\section*{Collision strength, detailed balance and Maxwellian rate coefficients}

\subsection*{Conventions and result}

An electron of mass $m$ strikes an infinitely heavy atom or ion of charge $ze$ and takes it from level $i$ to level $j$, which lies higher by $\Delta E$. The electron's kinetic energy far from the target is $E_i=\hbar^2k_i^2/2m$ before and $E_j=E_i-\Delta E$ after, and its speed is $v=\hbar k/m$. A level of angular momentum $J_i$ has weight $g_i=2J_i+1$. Formulas are in SI units, $a_0$ is the Bohr radius and $\mathrm{Ry}=\hbar^2/2ma_0^2$. On cross sections and rates, $ij$ means $i\to j$; on matrix elements the final state stands first.

We couple $J_i$ and the electron spin to a channel spin $s$ with projection $\mu$, which gives $2g_i$ spin states. We then couple $s$ and the orbital momentum $\ell$ to the total $J$. A channel is a set $(i,\ell,s)$ at given $J$ and projection $M$. The Hamiltonian is invariant under rotations, so the scattering matrix consists of blocks $S^J$ independent of $M$. It is also invariant under time reversal. With $T^J=S^J-1$, the collision strength is
\begin{equation}\label{eq:omega}
\Omega_{ij}=\frac12\sum_J(2J+1)\sum_{\ell s\ell's'}\bigl|T^J_{j\ell's',\,i\ell s}\bigr|^2 ,
\end{equation}
where the sums include both parities. We derive three statements. First, at a given total energy,
\begin{equation}\label{eq:sigma}
\sigma_{ij}=\frac{\pi\,\Omega_{ij}}{g_ik_i^2}=\frac{\pi a_0^2\,\Omega_{ij}}{g_i\,(E_i/\mathrm{Ry})} .
\end{equation}
Second, $\Omega_{ij}=\Omega_{ji}\equiv\Omega$, which is the detailed-balance relation
\begin{equation}\label{eq:balance}
g_ik_i^2\,\sigma_{ij}=g_jk_j^2\,\sigma_{ji} .
\end{equation}
Third, for Maxwellian electrons at temperature $T_e$, the rate coefficients $q=\langle v\sigma\rangle$ are
\begin{equation}\label{eq:rates}
q_{ji}=\frac{C\,\Upsilon}{g_j\sqrt{T_e}},\qquad
q_{ij}=\frac{g_j}{g_i}\,q_{ji}\,e^{-\Delta E/k_BT_e},
\end{equation}
with
\begin{equation}\label{eq:ups}
\Upsilon=\int_0^\infty\Omega\,e^{-x}\,dx,\qquad x=\frac{E_j}{k_BT_e},\qquad
C=\hbar^2\sqrt{\frac{2\pi}{k_Bm^3}} .
\end{equation}
The constant is $C$ = 8.629 × 10⁻⁶ cm$^3$\,s$^{-1}$\,K$^{1/2}$.

\subsection*{Route 1: partial waves and a velocity average}

\paragraph{Asymptotic waves.}
In each open channel define the phase
\begin{equation}
\theta=kr-\frac{\ell\pi}{2}-\eta\ln 2kr+\delta_\ell,\qquad
\eta=-\frac{z}{ka_0},\qquad \delta_\ell=\arg\Gamma(\ell+1+i\eta).
\end{equation}
The matrix $S^J$ is defined by the regular solution that enters in channel $a$. Its radial function in channel $b$ behaves at large $r$ as
\begin{equation}\label{eq:asym}
\frac{1}{r\sqrt{v_b}}\left(\delta_{ba}\,e^{-i\theta_b}-S^J_{ba}\,e^{i\theta_b}\right).
\end{equation}

\paragraph{Cross section.}
A Coulomb-distorted plane wave of unit amplitude along the polar axis has the incoming part
\begin{equation}
\frac{i\sqrt{\pi}}{k_ir}\sum_\ell\sqrt{2\ell+1}\;i^\ell e^{i\delta_\ell}\,e^{-i\theta}\,Y_{\ell0}.
\end{equation}
Multiply it by the spin state $|s\mu\rangle$, expand the product in states of total $J$, and match it to a sum of the solutions \eqref{eq:asym}. For $j\ne i$ the elements of $S^J$ and $T^J$ coincide, so the outgoing wave in level $j$ and spin state $|s'\mu'\rangle$ has the amplitude
\begin{equation}\label{eq:amp}
\begin{split}
f={}&-\frac{i\sqrt\pi}{k_i}\sqrt{\frac{v_i}{v_j}}\sum_{J\ell\ell'm'}\sqrt{2\ell+1}\;i^{\ell-\ell'}e^{i(\delta_\ell+\delta'_{\ell'})}\\
&\times\langle\ell0\,s\mu|J\mu\rangle\langle\ell'm'\,s'\mu'|J\mu\rangle\,
T^J_{j\ell's',\,i\ell s}\,Y_{\ell'm'}(\hat{\mathbf r}),
\end{split}
\end{equation}
where $\delta'_{\ell'}$ is evaluated at $k_j$. The cross section is the outgoing current divided by the incident flux, averaged over initial spin states and summed over final ones:
\begin{equation}
\sigma_{ij}=\frac{1}{2g_i}\sum_{s\mu s'\mu'}\frac{v_j}{v_i}\int|f|^2\,d^2\hat{\mathbf r}.
\end{equation}
Orthonormality of the $Y_{\ell'm'}$ removes the cross terms in $\ell'$ and $m'$. The sum over $m'$ and $\mu'$ then removes those in $J$, by orthogonality of the Clebsch--Gordan coefficients. The remaining sum over $\mu$ is
\begin{equation}
\sum_\mu\langle\ell0\,s\mu|J\mu\rangle\langle\tilde\ell0\,s\mu|J\mu\rangle
=\frac{2J+1}{2\ell+1}\,\delta_{\ell\tilde\ell}
\end{equation}
for $\ell$, $s$, $J$ obeying the triangle rule. It cancels the factor $2\ell+1$ and leaves $\sigma_{ij}=(\pi/2g_ik_i^2)\sum(2J+1)|T^J|^2$, which is \eqref{eq:sigma}. The factor $1/2$ in \eqref{eq:omega} is thus the average over the electron spin.

\paragraph{Symmetry.}
Time-reversal invariance lets us choose channel phases that make the coupled radial equations real. Their regular solutions, multiplied by $r$, form a real matrix with the open-channel asymptotic form $F=v^{-1/2}(\sin\theta+\cos\theta\,K)$, where $v$ and $\theta$ are diagonal. All columns have the same energy and the Hamiltonian is Hermitian, so Green's theorem makes their Wronskian vanish at large $r$:
\begin{equation}
0=F^{\mathsf T}F'-F'^{\mathsf T}F=\frac{m}{\hbar}\left(K^{\mathsf T}-K\right).
\end{equation}
Writing
\begin{equation}
\sin\theta+\cos\theta\,K=\frac i2\left[e^{-i\theta}(1-iK)-e^{i\theta}(1+iK)\right]
\end{equation}
and comparing with \eqref{eq:asym} gives $S^J=(1+iK)(1-iK)^{-1}$. A function of a symmetric matrix is symmetric. Hence $T^J_{ba}=T^J_{ab}$, so $\Omega_{ij}=\Omega_{ji}$, and \eqref{eq:balance} follows.

\paragraph{Average.}
The normalised Maxwell distribution of energies is $p(E)=2\sqrt{E/\pi}\,(k_BT_e)^{-3/2}e^{-E/k_BT_e}$. For an initial level of weight $g$, insert $v=\sqrt{2E/m}$ and $\sigma=\pi\hbar^2\Omega/(2mgE)$. The powers of $E$ cancel:
\begin{equation}
p\,v\,\sigma=\frac{\sqrt{2\pi}\,\hbar^2}{(mk_BT_e)^{3/2}}\,\frac{\Omega}{g}\,e^{-E/k_BT_e}.
\end{equation}
For de-excitation, $E=E_j$ runs from zero and $g=g_j$; the substitution $E_j=xk_BT_e$ gives $q_{ji}$ in \eqref{eq:rates}. For excitation, $E=E_j+\Delta E$ runs from $\Delta E$ and $g=g_i$. The same integral $\Upsilon$ appears, multiplied by $e^{-\Delta E/k_BT_e}$, which gives $q_{ij}$.

\subsection*{Route 2: counting the current in each channel}

This route finds the rate first and extracts the cross section from it.

\paragraph{Current per channel.}
Far from the target, take a radial interval of length $L$ in one channel. It holds $L\,dk/2\pi$ incoming states in the range $dk$, and each occupied state delivers $v/L$ electrons per unit time. Since $dE=\hbar v\,dk$, a fully occupied channel delivers $dE/h$ electrons per unit time, whatever its energy and angular momentum.

Let the electrons be isotropic and unpolarised, with mean occupation $\phi(E)\ll1$ per state, so that final states are not blocked. Let each sublevel of $i$ have probability $1/g_i$. The incoming density matrix at one energy is then $(\phi/g_i)P_i$, where $P_i$ projects on all channels of level $i$. The collision turns it into $(\phi/g_i)SP_iS^\dagger$, and the part found in level $j$ is its trace with $P_j$. At electron density $n_e$, the transition rate per target is therefore
\begin{equation}\label{eq:count}
n_eq_{ij}=\frac{1}{g_ih}\int N_{ij}\,\phi(E_i)\,dE_i,\qquad
N_{ij}=\operatorname{Tr}\bigl(P_jSP_iS^\dagger\bigr).
\end{equation}
A trace can be evaluated in any basis. In the basis of total $J$, each block occurs once for each of the $2J+1$ values of $M$, so for $j\neq i$
\begin{equation}
N_{ij}=\sum_J(2J+1)\sum_{\ell s\ell's'}\bigl|S^J_{j\ell's',\,i\ell s}\bigr|^2=2\Omega_{ij}.
\end{equation}
Thus $2\Omega$ is the transition probability summed over all pairs of channels, and it does not depend on the order in which the angular momenta are coupled.

\paragraph{Symmetry.}
The antiunitary time-reversal operator $\Theta$ exchanges incoming and outgoing waves, so $\Theta S\Theta^{-1}=S^\dagger$. It permutes the magnetic sublevels within a level, so $\Theta P_i\Theta^{-1}=P_i$. An antiunitary transformation conjugates a trace, and $N_{ij}$ is real. With the cyclic property of the trace,
\begin{equation}
N_{ij}=\operatorname{Tr}\bigl(P_jS^\dagger P_iS\bigr)=\operatorname{Tr}\bigl(P_iSP_jS^\dagger\bigr)=N_{ji}.
\end{equation}

\paragraph{Thermal rates.}
Free electrons have $k^2dk/\pi^2$ states per unit volume, both spins included. Normalising a Boltzmann occupation to the density $n_e$ gives
\begin{equation}
\phi(E)=\frac{n_e\Lambda^3}{2}\,e^{-E/k_BT_e},\qquad \Lambda=\frac{h}{\sqrt{2\pi mk_BT_e}}.
\end{equation}
Insert this in \eqref{eq:count} for each direction, with $N_{ij}=N_{ji}=2\Omega$ and $E_i=E_j+\Delta E$:
\begin{equation}
g_jq_{ji}=g_iq_{ij}\,e^{\Delta E/k_BT_e}=\frac{\Lambda^3k_BT_e}{h}\,\Upsilon .
\end{equation}
Because $\Lambda^3k_BT_e/h=C/\sqrt{T_e}$, this is \eqref{eq:rates}.

\paragraph{Cross section.}
Now occupy a thin shell of width $dE_i$ instead. Its density times its speed is $n_ev_i=\phi\,k_i^2\,dE_i/(\pi^2\hbar)$. Equating $n_ev_i\sigma_{ij}$ to the rate \eqref{eq:count} gives
\begin{equation}
\frac{k_i^2\,\sigma_{ij}}{\pi^2\hbar}=\frac{2\Omega}{2\pi\hbar\,g_i},
\end{equation}
which is \eqref{eq:sigma}. The symmetry of $N_{ij}$ then gives \eqref{eq:balance}.

\subsection*{What each route assumes}

\paragraph{Both routes} assume isolated binary collisions, a nonrelativistic free electron, a target at rest with equally populated sublevels, and unpolarised electrons. They use invariance under rotations and time reversal, and they take the sum over $J$ to converge. The Maxwell distribution enters \eqref{eq:rates}; it is not used for \eqref{eq:sigma} or \eqref{eq:balance}.

\paragraph{Route 1} represents the target by a finite set of bound levels. It takes the potentials other than the Coulomb term to fall at least as fast as $r^{-2}$, which suffices for \eqref{eq:asym}. Time reversal enters through the reality of the radial equations. Isotropy of the electrons is not needed, because an unpolarised target has the same $\sigma_{ij}$ for every beam direction. The route keeps the phases, so \eqref{eq:amp} also supplies the angular distribution.

\paragraph{Route 2} needs a unitary $S$ at each energy and an incoming density matrix proportional to $P_i$. It uses no plane-wave expansion and no radial equation, and the trace discards the angular distribution. Time reversal enters as an operator identity.

Unitarity alone gives a weaker statement. In each $J$ block, summing over all open levels $n$ gives $\sum_nN_{in}=\operatorname{Tr}P_i=\sum_nN_{ni}$. With two open levels this implies $N_{ij}=N_{ji}$. With three it does not: the unitary matrix that permutes three channels as $1\to2\to3\to1$ has $N_{12}=1$ and $N_{21}=0$.

\subsection*{Threshold behaviour}

Neither route fixes the energy dependence of $\Omega$. Add the premises that the coupling acts within a finite radius and that no pole of $S$ lies at threshold. By Wigner's threshold law, each $|T^J|^2$ with outgoing momentum $\ell$ then varies, as $k=k_j\to0$, like the squared amplitude near the origin of the flux-normalised regular Coulomb wave. That is proportional to
\begin{equation}
w_\ell=k^{2\ell+1}\,\frac{2\pi\eta}{e^{2\pi\eta}-1}\prod_{n=1}^{\ell}\left(1+\frac{\eta^2}{n^2}\right).
\end{equation}
For a neutral target, $w_\ell=k^{2\ell+1}$ vanishes at threshold. For an electron on a positive ion, $\eta\to-\infty$ and
\begin{equation}
w_\ell\to\frac{2\pi}{(\ell!)^2}\left(\frac{z}{a_0}\right)^{2\ell+1},
\end{equation}
so $\Omega$ has a finite threshold value and $\sigma_{ij}$ starts with a step. For a positron on a positive ion, $\eta$ changes sign and $w_\ell$ vanishes as $e^{-2\pi\eta}$.

\subsection*{Example: critical density of a forbidden line}

Take a two-level model of a positive ion in a process plasma at $T_e$ = 10000 K. Its assumed parameters are weights $g_i$ = 3 and $g_j$ = 5, a line wavelength of 500 nm, a spontaneous decay rate $A$ = 0.03 s$^{-1}$ and a constant $\Omega$ = 2. Then $\Upsilon=\Omega$, and all the values below belong to this model.

The level spacing is 2.48 eV, so $\Delta E/k_BT_e$ = 2.88. Equation \eqref{eq:sigma} gives a threshold cross section of 3.22 × 10⁻¹⁶ cm$^2$. Equation \eqref{eq:rates} gives $q_{ji}$ = 3.45 × 10⁻⁸ cm$^3$\,s$^{-1}$ and $q_{ij}$ = 3.24 × 10⁻⁹ cm$^3$\,s$^{-1}$.

Let electron collisions and spontaneous emission set the populations $n_i$ and $n_j$, and let the photons escape. The steady state $n_in_eq_{ij}=n_j(A+n_eq_{ji})$ gives
\begin{equation}
\frac{n_j}{n_i}=\frac{g_j}{g_i}\,\frac{e^{-\Delta E/k_BT_e}}{1+n_c/n_e},\qquad
n_c=\frac{A}{q_{ji}}=\frac{A\,g_j\sqrt{T_e}}{C\,\Upsilon}.
\end{equation}
At the critical density $n_c$, collisional and radiative decay are equally fast; here $n_c$ = 8.69 × 10⁵ cm$^{-3}$. A fraction $1/(1+n_e/n_c)$ of the excitations ends in a photon. For $n_e\ll n_c$ the photon rate per lower-level ion is $n_eq_{ij}$, proportional to the density. For $n_e\gg n_c$ the populations approach the Boltzmann ratio, which is independent of $\Omega$. At a plasma density $n_e$ = 10¹⁰ cm$^{-3}$, the photon fraction is 8.69 × 10⁻⁵ and $n_j/n_i$ = 0.0938, which falls short of the Boltzmann ratio by that same fraction.

The steady-state balance of collisions and emission gives the ratio $n_j/n_i$ plotted against $n_e$, for $\Omega$ = 2 and for collision strengths ten times larger and smaller, with $T_e$ = 10000 K, $A$ = 0.03 s$^{-1}$ and the same two levels throughout. At low density the ratio is proportional to $n_e\Omega$, and each curve bends over near its own critical density, which is 8.69 × 10⁵ cm$^{-3}$ for the middle curve and varies as $1/\Omega$. At high density all three reach the same Boltzmann ratio, 0.0938, because detailed balance makes $q_{ij}/q_{ji}$ independent of $\Omega$.

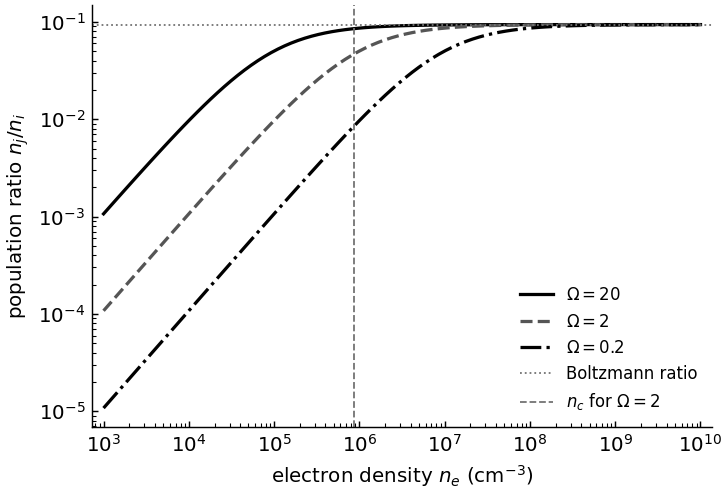

